Dear colleague,

How does the threshold drift of your fully recessed GaN channel respond if you change the stress time, the oxide thickness or the barrier, one at a time? Take a model Al$_2$O$_3$ gate oxide of thickness $t_d$ = 20 nm, with the gate at +5 V for $t$ = 1000 s.

**Model.** Depth $x$ runs from the channel towards the gate. Border traps of uniform density $N_t$ start empty, and each captures one electron from the channel by elastic tunnelling. I neglect emission and exchange with the gate. The barrier is rectangular, with height $\Phi$ above the electron energy, so the wave function decays as $e^{-\kappa x}$ with $\kappa=\sqrt{2m\Phi}/\hbar$. The capture time is then $\tau_0e^{2\kappa x}$. Counting a trap as filled once its capture time is below $t$ gives a sharp front at

$$x_f=\frac{\ln(t/\tau_0)}{2\kappa},\qquad \tau_0\le t,\quad x_f\le t_d .$$

The threshold is read at fixed channel charge and surface potential, with the trapped charge unchanged. A filled layer $dx$ then raises the field between itself and the gate by $qN_t\,dx/\varepsilon_d$, over the distance $t_d-x$. Summing the layers gives

$$\Delta V_T=\frac{qN_t}{\varepsilon_d}\int_0^{x_f}(t_d-x)\,dx=\frac{qN_t}{\varepsilon_d}\,x_f\left(t_d-\frac{x_f}{2}\right).$$

The slope is $d\Delta V_T/d\ln t=qN_t(t_d-x_f)/(2\kappa\varepsilon_d)$, so the drift is nearly logarithmic while $x_f\ll t_d$.

The assumed parameters are $N_t$ = 2 × 10¹⁸ cm$^{-3}$, $\varepsilon_d/\varepsilon_0$ = 9, $\tau_0$ = 0.1 ns, $\Phi$ = 2 eV and $m$ = 0.3 electron masses. Each change below leaves all other parameters fixed, including $N_t$ and $\tau_0$.

**Predictions by reasoning.** Read the result as front depth times mean lever arm, $t_d-x_f/2$.

1. *Ten times the stress time.* The front advances by $\ln 10/(2\kappa)$, so the shift grows. The mean lever arm shrinks, so the shift grows by a smaller factor than the front depth.
2. *Twice the oxide thickness, same gate voltage.* The front stays where it was. The mean lever arm becomes $2t_d-x_f/2$, which exceeds twice its old value. The shift therefore more than doubles.
3. *Barrier raised to an assumed 2.5 eV.* The front depth falls as $\Phi^{-1/2}$, so the shift falls. The mean lever arm grows, so the shift loses a smaller fraction than the front depth does.

**Calculation.** The two formulas give:

| Case | $x_f$ (nm) | $\Delta V_T$ (V) | Shift relative to reference |
|---|---|---|---|
| Reference | 3.77 | 0.275 | 1 |
| Time × 10 | 4.06 | 0.293 | 1.07 |
| Thickness × 2 | 3.77 | 0.578 | 2.10 |
| Higher barrier | 3.37 | 0.248 | 0.904 |

All three signs agree with the reasoning. The front depth changes by the factor 1.08 in the first case and 0.894 in the third, and in both the shift changes by a factor closer to 1. In the second case the added shift is $qN_tx_ft_d/\varepsilon_d$ = 0.303 V, which is larger than the reference shift itself.

The calculation of $\Delta V_T$ is repeated here over a range of stress times, for the reference ($t_d$ = 20 nm, $\Phi$ = 2 eV), for twice the thickness and for the barrier of 2.5 eV, with $N_t$, $\varepsilon_d$, $\tau_0$ and $m$ held fixed. Ten times the stress time is a short step up a nearly straight line, whereas doubling the thickness lifts the whole line to more than twice its height and the higher barrier lowers it slightly.

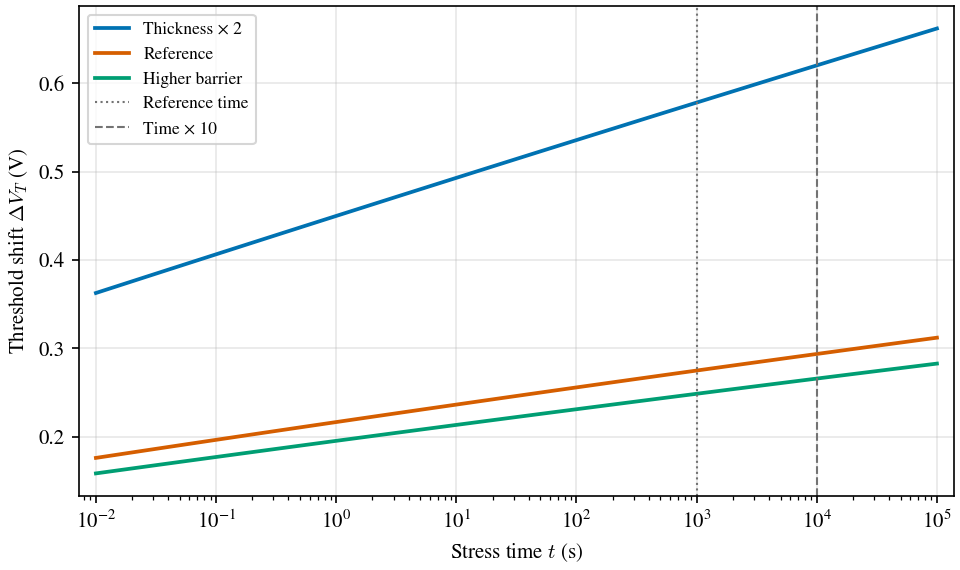

